\section*{False stress-thickness from a temperature drop through a glass substrate}

A plasma that heats one face of a substrate bends it, even if the film carries no force. Stoney's formula turns this bending into a film force that does not exist. The problem below computes the false force and removes it from a curvature reading.

\subsection*{Conventions}

\begin{itemize}
\item The coordinate $z$ runs from the mid-plane of the substrate towards the film. The film side, which faces the plasma, is at $z=+h_s/2$, and the rear face is at $z=-h_s/2$.
\item The curvature $\kappa$ is positive when the film side is concave. Its zero is the flat, bare substrate at the uniform temperature $T_0$.
\item The stress-thickness $f$ is the force per unit width in the film, positive in tension. The mean film stress is $\sigma_f=f/h_f$.
\item The temperature drop is $\Delta T=T(+h_s/2)-T(-h_s/2)$, positive when the film side is hotter.
\end{itemize}

\subsection*{Problem}

A glass disc of thickness $h_s=0.5\ \mathrm{mm}$ and radius $r=25\ \mathrm{mm}$ faces a magnetron plasma and is free to bend. In the steady state a net heat flux density $q=1000\ \mathrm{W\,m^{-2}}$ enters through the film side and leaves through the rear face. The film is $h_f=100\ \mathrm{nm}$ thick. With the plasma on, the curvature is $\kappa_{\mathrm{obs}}=-2\ \mathrm{km^{-1}}$.

The disc is a model glass with these assumed constants: Young's modulus $E_s=70\ \mathrm{GPa}$, Poisson's ratio $\nu_s=0.2$, thermal expansion coefficient $\alpha_s=8\ \mathrm{\mu m\,m^{-1}\,K^{-1}}$ and thermal conductivity $k_s=1\ \mathrm{W\,m^{-1}\,K^{-1}}$.

\begin{enumerate}
\item[(a)] Find the temperature drop, the curvature that it causes and the resulting bow of the disc.
\item[(b)] Find the false stress-thickness and the false mean film stress.
\item[(c)] Find the true stress-thickness and the true mean film stress.
\item[(d)] Suppose that the film has the mean stress found in (c) at every thickness, and that $q$ stays constant. At what film thickness does the apparent stress-thickness change sign?
\end{enumerate}

\subsection*{Derivation}

\textbf{Premises.} The substrate is isotropic and linearly elastic, its constants do not depend on temperature, and its deflection is small compared with its thickness. Temperature varies along $z$ alone. The film is treated as a sheet at $z=h_s/2$ that carries the force $f$ per width, with no temperature drop of its own. The balances apply away from the edge of the disc.

\textbf{Temperature.} Heat flows from the film side to the rear, so $k_s\,dT/dz=q$. Integration across the substrate gives
\begin{equation}
\Delta T=\frac{q h_s}{k_s},\qquad T(z)=T_m+\Delta T\,\frac{z}{h_s},
\label{eq:drop}
\end{equation}
where $T_m$ is the mid-plane temperature.

\textbf{Stress in the substrate.} For positive $\kappa$ the layers nearer the film are shorter, so the in-plane strain is $\varepsilon_0-\kappa z$, equal in both in-plane directions. Subtracting the free thermal strain and multiplying by the biaxial modulus $M_s=E_s/(1-\nu_s)$ gives
\begin{equation}
\sigma_s(z)=M_s\left[\varepsilon_0-\kappa z-\alpha_s(T_m-T_0)-\alpha_s\Delta T\,\frac{z}{h_s}\right].
\end{equation}

\textbf{Balances.} No external force or moment acts on the free plate. The force balance is
\begin{equation}
\int_{-h_s/2}^{h_s/2}\sigma_s\,dz+f=M_s h_s\left[\varepsilon_0-\alpha_s(T_m-T_0)\right]+f=0,
\end{equation}
which fixes $\varepsilon_0$. The moment balance about the mid-plane is
\begin{equation}
\int_{-h_s/2}^{h_s/2}\sigma_s z\,dz+\frac{f h_s}{2}
=-\frac{M_s h_s^3}{12}\left(\kappa+\frac{\alpha_s\Delta T}{h_s}\right)+\frac{f h_s}{2}=0,
\end{equation}
which fixes the curvature:
\begin{equation}
\kappa=\frac{6f}{M_s h_s^2}-\frac{\alpha_s\Delta T}{h_s}.
\label{eq:kappa}
\end{equation}
The first term is Stoney's. The second is the thermal curvature
\begin{equation}
\kappa_T=-\frac{\alpha_s\Delta T}{h_s}.
\label{eq:kT}
\end{equation}
For $f=0$ the two balances make $\sigma_s(z)$ vanish at every $z$: the linear temperature profile bends the free plate without stressing it.

\textbf{Misreading.} Stoney's formula assigns the whole curvature to the film, $f_{\mathrm{app}}=M_s h_s^2\kappa/6$. Inserting (\ref{eq:kappa}) gives
\begin{equation}
f_{\mathrm{app}}=f+f_T,\qquad f_T=-\frac{M_s\alpha_s h_s\Delta T}{6}.
\label{eq:false}
\end{equation}
For positive $\alpha_s$, a hotter film side makes both $\kappa_T$ and $f_T$ negative: it shifts the curvature towards a convex film side and adds a false compressive force.

\subsection*{Solution}

\textbf{(a)} Equation (\ref{eq:drop}) gives
\begin{equation}
\Delta T=\frac{(1000\ \mathrm{W\,m^{-2}})(0.5\ \mathrm{mm})}{1\ \mathrm{W\,m^{-1}\,K^{-1}}}=0.500\ \mathrm{K}.
\end{equation}
The thermal curvature follows from (\ref{eq:kT}):
\begin{equation}
\kappa_T=-\frac{(8\ \mathrm{\mu m\,m^{-1}\,K^{-1}})(0.500\ \mathrm{K})}{0.5\ \mathrm{mm}}=-8\ \mathrm{km^{-1}}.
\end{equation}
For small slopes, the height difference between centre and rim is
\begin{equation}
w=\frac{|\kappa_T|r^2}{2}=\frac{(8\ \mathrm{km^{-1}})(25\ \mathrm{mm})^2}{2}=2.50\ \mathrm{\mu m},
\end{equation}
with the centre nearer the plasma. This bow is less than one hundredth of $h_s$, in keeping with the premise of small deflection.

\textbf{(b)} The biaxial modulus is
\begin{equation}
M_s=\frac{70\ \mathrm{GPa}}{1-0.2}=87.5\ \mathrm{GPa}.
\end{equation}
Equation (\ref{eq:false}) then gives
\begin{equation}
\begin{array}{rcl}
f_T&=&-\frac{1}{6}(87.5\ \mathrm{GPa})(8\ \mathrm{\mu m\,m^{-1}\,K^{-1}})\\[4pt]
&&\times(0.5\ \mathrm{mm})(0.500\ \mathrm{K})\\[4pt]
&=&-29.2\ \mathrm{N\,m^{-1}}.
\end{array}
\end{equation}
Divided by the film thickness, this is a false mean stress of
\begin{equation}
\frac{f_T}{h_f}=\frac{-29.2\ \mathrm{N\,m^{-1}}}{100\ \mathrm{nm}}=-292\ \mathrm{MPa}.
\end{equation}

\textbf{(c)} Stoney's formula applied to the reading gives
\begin{equation}
f_{\mathrm{app}}=\frac{(87.5\ \mathrm{GPa})(0.5\ \mathrm{mm})^2(-2\ \mathrm{km^{-1}})}{6}=-7.29\ \mathrm{N\,m^{-1}}.
\end{equation}
Subtracting the false part leaves the true stress-thickness:
\begin{equation}
f=f_{\mathrm{app}}-f_T=\left[(-7.29)-(-29.2)\right]\ \mathrm{N\,m^{-1}}=21.9\ \mathrm{N\,m^{-1}}.
\end{equation}
The true mean stress is
\begin{equation}
\sigma_f=\frac{f}{h_f}=\frac{21.9\ \mathrm{N\,m^{-1}}}{100\ \mathrm{nm}}=219\ \mathrm{MPa}.
\end{equation}
The film is in tension, although the uncorrected reading shows compression.

\begin{center}
\begin{tabular}{lrr}
 & Stress-thickness ($\mathrm{N\,m^{-1}}$) & Mean stress (MPa)\\
\hline
Apparent & $-7.29$ & $-72.9$\\
False, thermal & $-29.2$ & $-292$\\
True & $21.9$ & $219$
\end{tabular}
\end{center}

\textbf{(d)} At constant mean stress, $f_{\mathrm{app}}=\sigma_f h_f+f_T$. It vanishes at the thickness
\begin{equation}
h_0=-\frac{f_T}{\sigma_f}=\frac{29.2\ \mathrm{N\,m^{-1}}}{219\ \mathrm{MPa}}=133\ \mathrm{nm}.
\end{equation}
Below $h_0$ this tensile film reads as compressive; above it, as tensile. The slope of $f_{\mathrm{app}}$ against $h_f$ is the true stress $\sigma_f$, and the intercept at $h_f=0$ is $f_T$.

How does the temperature drop change the stress-thickness that is read as the film grows? The true and the apparent stress-thickness are plotted against $h_f$ for a constant mean stress $\sigma_f=219\ \mathrm{MPa}$, with $q=1000\ \mathrm{W\,m^{-2}}$ and $h_s=0.5\ \mathrm{mm}$ held fixed. The two lines are parallel, the apparent one lower by $29.2\ \mathrm{N\,m^{-1}}$ at every thickness, so it starts in compression and crosses zero only at $h_0$.

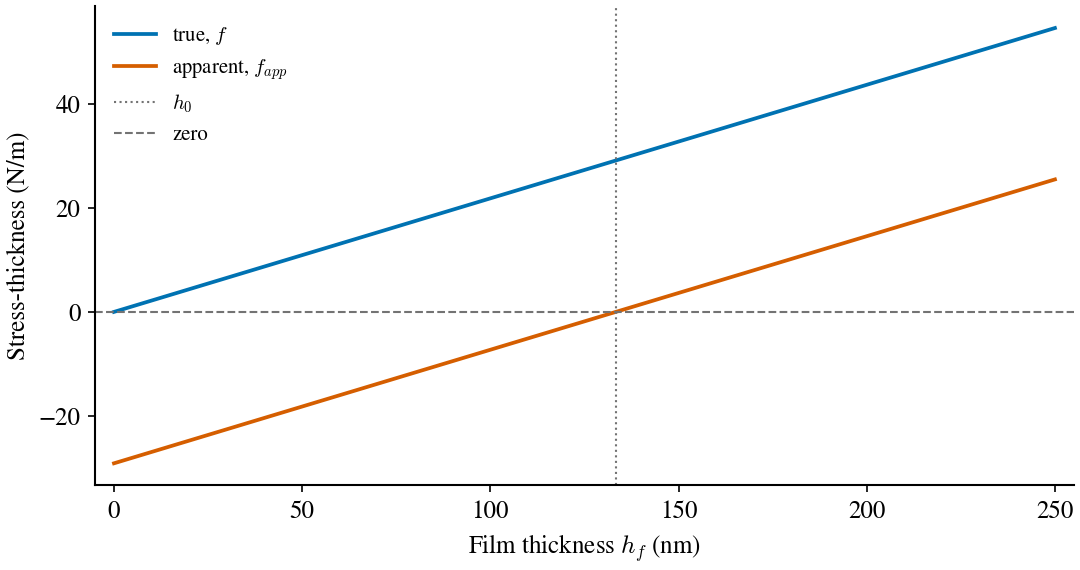

\subsection*{Effect of substrate thickness}

Inserting (\ref{eq:drop}) into (\ref{eq:kT}) and (\ref{eq:false}) gives, at fixed heat flux,
\begin{equation}
\kappa_T=-\frac{\alpha_s q}{k_s},\qquad f_T=-\frac{M_s\alpha_s q h_s^2}{6k_s}.
\end{equation}
The thermal curvature does not depend on the substrate thickness, while the false stress-thickness grows as its square. Halving $h_s$ at the same $q$ therefore cuts the false film force to one quarter.